\textbf{Lecturer.} Take a model alumina slurry in the narrow clearance of a centrifugal pump. The abrasive particles are equal spheres of radius $a$ in a liquid of viscosity $\eta$ at temperature $T$. One wall moves past the other, so the liquid shears at a rate $G$. Two processes bring spheres together: Brownian motion and the velocity difference between neighbouring layers. We want the radius at which their collision rate constants are equal.

\textbf{Student.} Before any algebra, what does a rate constant count? I have seen a factor of one half come and go.

\textbf{Lecturer.} Let $n$ be the number of spheres per volume. A chosen sphere meets new partners at the rate $Kn$. The number of pair collisions per volume and time is then $Kn^2/2$, since each pair would otherwise be counted from both ends. I write $K_D$ for Brownian motion alone and $K_S$ for shear alone. The half belongs to both, so it cannot affect $K_S/K_D$. The claim is
\begin{equation}
\frac{K_S}{K_D}=\frac{4\eta G a^3}{k_BT},
\qquad
a^*=\left(\frac{k_BT}{4\eta G}\right)^{1/3},
\label{claim}
\end{equation}
with the shear constant the larger one for $a>a^*$.

\textbf{Student.} And what is left out?

\textbf{Lecturer.} There is no force between the spheres before contact, hence no barrier, and neither sphere disturbs the motion of the other. Inertia and settling are left out too. Each centre is carried at the local liquid velocity, and its diffusion coefficient follows from Stokes drag and the Einstein relation:
\begin{equation}
D=\frac{k_BT}{6\pi\eta a}.
\end{equation}
Put the origin at the centre of the chosen sphere and follow the centre of a partner. Contact occurs at the centre distance $R=2a$. The two Brownian displacements are independent, so their mean squares add, and the relative diffusion coefficient is
\begin{equation}
D_r=2D=\frac{k_BT}{3\pi\eta a}.
\label{dr}
\end{equation}

\textbf{Student.} So the chosen sphere becomes a target of radius $2a$, and the partner becomes a point.

\textbf{Lecturer.} Exactly that. Both derivations use this reduction. They differ in how they count arrivals at the target.

\section*{First derivation: flux through the contact sphere}

\textbf{Lecturer.} Begin with Brownian motion alone. Let $c(r)$ be the steady density of partners that have not yet touched the target. Far away it equals $n$. At $r=R$ it vanishes, because a partner leaves this population on contact. The diffusion equation gives
\begin{equation}
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0,
\qquad
c(r)=n\left(1-\frac{R}{r}\right).
\end{equation}
The gradient at contact is $n/R$. Multiply it by $D_r$ and by the area:
\begin{equation}
K_D n=4\pi R^2D_r\frac{n}{R},
\qquad
K_D=4\pi D_rR=\frac{8k_BT}{3\eta}.
\label{kd}
\end{equation}

\textbf{Student.} The radius has disappeared. Surely large spheres diffuse more slowly and should collide less often.

\textbf{Lecturer.} They do diffuse more slowly: $D_r$ varies as $1/a$. But the target radius varies as $a$, and the constant contains the product $D_rR$. For equal spheres the two dependences cancel.

\textbf{Student.} Then all the size dependence in the claim must come from shear.

\textbf{Lecturer.} It does. Let the liquid move along $x$ with a velocity that changes along $y$. Relative to the chosen sphere, a partner moves with
\begin{equation}
\mathbf v=Gy\,\hat{\mathbf x}.
\label{flow}
\end{equation}
Describe a point on the contact sphere by the polar angle $\theta$ from the $z$ axis and the azimuth $\varphi$ from the $x$ axis. The outward normal velocity there is
\begin{equation}
\mathbf v\cdot\hat{\mathbf r}=GR\sin^2\theta\,\sin\varphi\cos\varphi .
\end{equation}
Partners enter where this is negative, which is in the second and fourth quadrants of $\varphi$.

\textbf{Student.} What density do you use at the surface? A moment ago it was zero.

\textbf{Lecturer.} That zero belonged to diffusion. Here partners move on straight lines. A straight line enters a sphere at one point, so the stretch upstream of that point lies wholly outside the target. The partners arriving there come from undisturbed suspension, and their density is $n$. The two inflow quadrants contribute equally:
\begin{align}
K_S&=-2GR^3\int_0^{\pi}\sin^3\theta\,d\theta
\int_{\pi/2}^{\pi}\sin\varphi\cos\varphi\,d\varphi \notag\\
&=2GR^3\cdot\frac43\cdot\frac12=\frac43GR^3=\frac{32}{3}Ga^3 .
\label{ks}
\end{align}
One factor $R^2$ is the area element, and the remaining $R$ comes from the velocity.

\textbf{Student.} Now divide.

\textbf{Lecturer.} With \eqref{kd} and \eqref{ks},
\begin{equation}
\frac{K_S}{K_D}=\frac{32Ga^3/3}{8k_BT/(3\eta)}
=\frac{4\eta Ga^3}{k_BT}.
\end{equation}
Set this to one and solve for $a$, and you have $a^*$. The ratio increases with $a$, so shear has the larger constant above $a^*$.

\section*{Second derivation: time spent inside the target}

\textbf{Student.} I am uneasy about that steady profile with a zero at contact. Can you reach the same answer without it?

\textbf{Lecturer.} Yes. Let the partners pass through the target as if it were a marked region of space. This does not alter the moment of first contact, because a path before first contact knows nothing of what follows. Treat the partners as independent of one another. Their density then stays uniform at $n$, inside the target as well as outside, and the mean number inside is $nV$ with
\begin{equation}
V=\frac43\pi R^3 .
\end{equation}
If new partners arrive at the rate $Kn$, and each spends a mean total time $\tau$ inside, then
\begin{equation}
nV=Kn\,\tau,\qquad K=\frac{V}{\tau}.
\label{little}
\end{equation}

\textbf{Student.} I object. A Brownian path that has crossed the surface crosses it again and again. Which crossing is the arrival?

\textbf{Lecturer.} The first one. All later visits belong to the same partner, and their durations are included in $\tau$.

\textbf{Student.} But a late arrival has not finished its visits when you stop counting.

\textbf{Lecturer.} Then let us bound the error. Watch for a time $t$. Let $N(t)$ be the mean number of partners that started outside and have touched the target by then. Let $m(u)$ be the mean time a partner spends inside during an interval $u$ after its first contact, so that $m(u)\to\tau$ as $u\to\infty$. The total time spent inside by all partners has the mean $nVt$, and
\begin{equation}
N(t-u)\,m(u)\;\le\; nVt\;\le\; N(t)\,\tau+nV\tau_0 .
\label{bounds}
\end{equation}
On the left I count partners that arrived early enough to have at least $u$ left. On the right I grant every arrival its full time, and add the partners that were inside at the start, with $\tau_0$ a bound on their mean total time.

\textbf{Student.} Divide by $t$ and let $t$ grow. The right side gives a limiting rate of at least $nV/\tau$. The left side gives at most $nV/m(u)$ for any fixed $u$.

\textbf{Lecturer.} And now let $u$ grow. The two bounds meet, which proves \eqref{little} for the long-time arrival rate, provided $\tau$ and $\tau_0$ are finite. So we calculate them.

A free Brownian path has, after a time $t$, the probability density
\begin{equation}
p(s,t)=(4\pi D_rt)^{-3/2}\exp\left(-\frac{s^2}{4D_rt}\right)
\end{equation}
at distance $s$ from its starting point. Integrating over all times gives the mean time spent per unit volume at that distance. With $w=t^{-1/2}$,
\begin{equation}
\int_0^\infty p\,dt=\frac{2}{(4\pi D_r)^{3/2}}
\int_0^\infty e^{-s^2w^2/(4D_r)}\,dw=\frac{1}{4\pi D_rs}.
\label{green}
\end{equation}

At first contact the partner is on the surface of the target. Put the apex of spherical coordinates at that point, and let $\beta$ be the angle from the direction to the target's centre. A ray at angle $\beta$ stays inside for a length $2R\cos\beta$. Hence
\begin{align}
\tau_D&=\int_0^{\pi/2}2\pi\sin\beta\,d\beta
\int_0^{2R\cos\beta}\frac{s^2\,ds}{4\pi D_rs}\notag\\
&=\frac{R^2}{D_r}\int_0^{\pi/2}\sin\beta\cos^2\beta\,d\beta
=\frac{R^2}{3D_r}.
\label{taud}
\end{align}

\textbf{Student.} And the partners that began inside?

\textbf{Lecturer.} From any interior starting point, the whole target lies within a distance $2R$. Integrating \eqref{green} over a ball of that radius gives
\begin{equation}
\tau_0=\int_0^{2R}\frac{4\pi s^2\,ds}{4\pi D_rs}=\frac{2R^2}{D_r},
\end{equation}
which is finite and bounds their mean time. So \eqref{little} applies, and $K_D=V/\tau_D=4\pi D_rR$.

\textbf{Student.} The same constant, with no density gradient anywhere. What plays the part of $\tau$ in shear?

\textbf{Lecturer.} The time to cross the target once. A partner with offsets $y$ and $z$ travels a chord of length $2\sqrt{R^2-y^2-z^2}$ at the speed $G|y|$:
\begin{equation}
t_S(y,z)=\frac{2\sqrt{R^2-y^2-z^2}}{G|y|}.
\end{equation}

\textbf{Student.} That becomes infinite at $y=0$. Your mean may be infinite too.

\textbf{Lecturer.} Slow partners also arrive rarely. Through an area element $dy\,dz$ they arrive at the rate $nG|y|\,dy\,dz$, so the mean over arrivals carries the weight $|y|$. With $\rho^2=y^2+z^2$ and $\psi$ the angle in the $yz$ plane measured from the $z$ axis,
\begin{align}
\tau_S&=\frac{\displaystyle\int |y|\,t_S\,dy\,dz}
{\displaystyle\int |y|\,dy\,dz}
=\frac{\displaystyle\frac{2}{G}\int_0^R2\pi\rho\sqrt{R^2-\rho^2}\,d\rho}
{\displaystyle\int_0^R\rho^2d\rho\int_0^{2\pi}|\sin\psi|\,d\psi}\notag\\
&=\frac{4\pi R^3/(3G)}{4R^3/3}=\frac{\pi}{G}.
\label{taus}
\end{align}
The factor $|y|$ cancels in the numerator, and the mean is finite.

\textbf{Student.} Are the bounds needed again?

\textbf{Lecturer.} No. Take a thin tube of paths with cross-section $dy\,dz$. Its arrival rate times its crossing time is $n$ times the volume of the tube inside the target. Summing over tubes gives $nV=K_Sn\tau_S$ directly. Therefore $K_S=VG/\pi=4GR^3/3$.

\textbf{Student.} I can shorten that. Your denominator times $nG$ is already the arrival rate.

\textbf{Lecturer.} Correct, and it gives $4nGR^3/3$ at once. The crossing time puts shear on the same footing as diffusion. The volume $V$ then cancels from the ratio:
\begin{equation}
\frac{K_S}{K_D}=\frac{\tau_D}{\tau_S}=\frac{GR^2}{3\pi D_r}.
\label{times}
\end{equation}
Insert $R=2a$ and \eqref{dr}:
\begin{equation}
\frac{K_S}{K_D}=\frac{4Ga^2}{3\pi}\cdot\frac{3\pi\eta a}{k_BT}
=\frac{4\eta Ga^3}{k_BT}.
\end{equation}
The crossover is the radius at which a partner spends the same mean time in the target under either process.

\section*{Numbers for the pump gap}

\textbf{Student.} Give me a pump, then.

\textbf{Lecturer.} Let the walls be parallel, with a clearance of 0.1 mm and a relative speed of 2 m/s. Take steady laminar flow driven by the moving wall alone, so the velocity varies linearly and $G$ is the speed divided by the clearance: 20000 s$^{-1}$. The temperature is 298 K, and the assumed viscosity is 0.00100 Pa\,s. Then
\begin{equation}
a^*=\left(\frac{k_BT}{4\eta G}\right)^{1/3}
\end{equation}
gives a radius of 37.2 nm for this model.

For spheres of radius 100 nm, the constants are:

\begin{center}
\begin{tabular}{ll}
Process alone & Rate constant (m$^3$/s)\\
\hline
Brownian motion & 1.10 × 10⁻¹⁷\\
Shear & 2.13 × 10⁻¹⁶
\end{tabular}
\end{center}

Their ratio $K_S/K_D$ is 19.4, so shear has the larger constant.

\textbf{Student.} My particle sizes are quoted as diameters. May I put those in?

\textbf{Lecturer.} Convert the formula first. With $d=2a$ the ratio is $\eta Gd^3/(2k_BT)$. If you put a diameter where $a$ stands, you make the ratio 8 times too large.

\textbf{Student.} At the crossover itself, is the total rate twice either one?

\textbf{Lecturer.} We have not shown that. With both processes acting, the steady density obeys
\begin{equation}
D_r\nabla^2c-Gy\,\frac{\partial c}{\partial x}=0,
\qquad c=0\ \text{at}\ r=R,
\end{equation}
with $c\to n$ far away. That is a different boundary-value problem from the two we solved. Our result compares each process acting alone.

\textbf{Student.} One more objection. The slurry rushes through the gap and spends most of its time elsewhere in the delivery loop.

\textbf{Lecturer.} Then compare contacts per circuit. Suppose the slurry spends a fraction $f$ of its time in the gap and is unsheared elsewhere. Keep $n$, $T$ and $\eta$ fixed, and let every pass begin with uniformly distributed partners. In a circuit of duration $t_c$, shear alone would give $K_Snft_c$ contacts per sphere, and Brownian motion alone, at its steady rate, would give $K_Dnt_c$. So
\begin{equation}
\frac{\text{shear contacts}}{\text{Brownian contacts}}
=\frac{4\eta fGa^3}{k_BT},
\qquad
a^*_{\rm loop}=f^{-1/3}a^* .
\end{equation}
For $f=$ 0.001, the loop crossover is at 372 nm. The spheres of radius 100 nm now have a ratio of 0.0194. Shear has the larger constant inside the gap, yet Brownian motion gives more contacts over the circuit.

The plot below shows $K_D$, $K_S$ and the circuit average $fK_S$ against the sphere radius, with $T=$ 298 K, $\eta=$ 0.00100 Pa\,s, $G=$ 20000 s$^{-1}$ and $f=$ 0.001 held fixed. The Brownian constant is level, while both shear curves rise as $a^3$ and cross it at $a^*$ and $a^*_{\rm loop}$. Between these two radii shear has the larger constant in the gap but gives fewer contacts over the circuit.

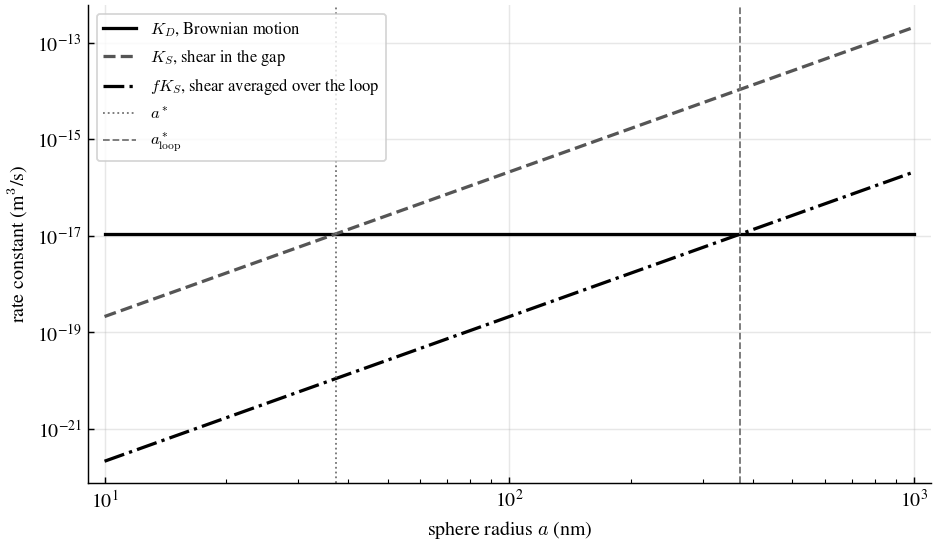

\section*{What each route assumes}

\textbf{Student.} Let me try the common list. Equal spheres, contact at $2a$, no force before contact, no hydrodynamic interaction, no inertia or settling, Stokes drag with the Einstein relation, and uniform shear in liquid that extends far beyond the pair.

\textbf{Lecturer.} Good. Add that encounters are counted pair by pair, at a fixed density $n$ of single spheres.

The first route also assumes:
\begin{itemize}
\item for diffusion, a steady density that obeys the diffusion equation, vanishes at contact and tends to $n$ far away;
\item for shear, a density $n$ on every path that reaches the inflow part of the contact sphere.
\end{itemize}

The second route also assumes:
\begin{itemize}
\item independent partners whose uniform density is preserved when they may pass through the target;
\item for diffusion, Brownian paths that start afresh at first contact, unbounded three-dimensional space, and a long observation time;
\item for shear, straight paths that cross the target once, with arrivals weighted by their speed.
\end{itemize}

\textbf{Student.} So the first route needs a boundary condition at contact, and the second needs a finite total time inside.

\textbf{Lecturer.} Yes. One integrates a flux over a surface, the other a time over a volume, and both give $K_S/K_D=4\eta Ga^3/(k_BT)$.